# How to read a count against its measuring step

Two rough copper lines carry 8 V between them. Where the gap narrows below 13.3 nm, the field is considered dangerous. Sample the gap every $h$ nanometres and count each time it passes from above this limit to below: that is an excursion start. The curves are calculated for a random Gaussian gap whose correlation over a distance $h$ is $e^{-(h/40\,\mathrm{nm})^\alpha}$. Smaller $\alpha$ means more fine-scale roughness.

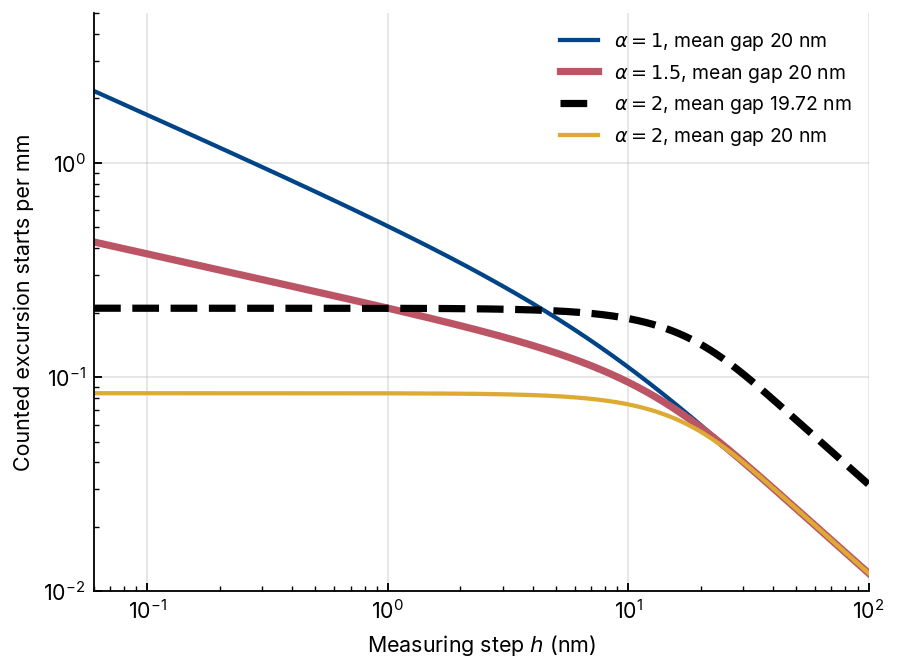

**1. Read the right end for the gap.** Samples 100 nm apart are almost independent, so fine-scale roughness no longer matters. The three curves with a 20 nm mean gap merge. The black dashed curve stays above them because its mean gap is slightly smaller.

**2. Read the left end for the roughness.** A level curve means that the count has converged: the edge is smooth at that scale. A curve still climbing to the left means that each finer step finds new crossings.

**3. Find where one count has two explanations.** Follow the salmon curve to its crossing with the black dashed one. A scan at that step gives the same count for a rougher edge as for a smooth edge with a narrower gap.

**4. Plan the test.** Move one decade to the right of the crossing. The salmon curve is now near 0.095 per mm, the black one near 0.19. No new scan is needed: keep every tenth point of the old one and count again.

How long must the scan be? Over 200 mm, expect about

$$0.095\times200=19\quad\text{or}\quad0.19\times200=38$$

starts. If starts are independent, the scatter is about the square root of each count, 4 or 6, well below the difference of 19.

So a count that roughly halves points to the rougher edge, and one that barely drops points to the narrower gap, provided that the roughness amplitude and the 40 nm correlation length are the same in both cases.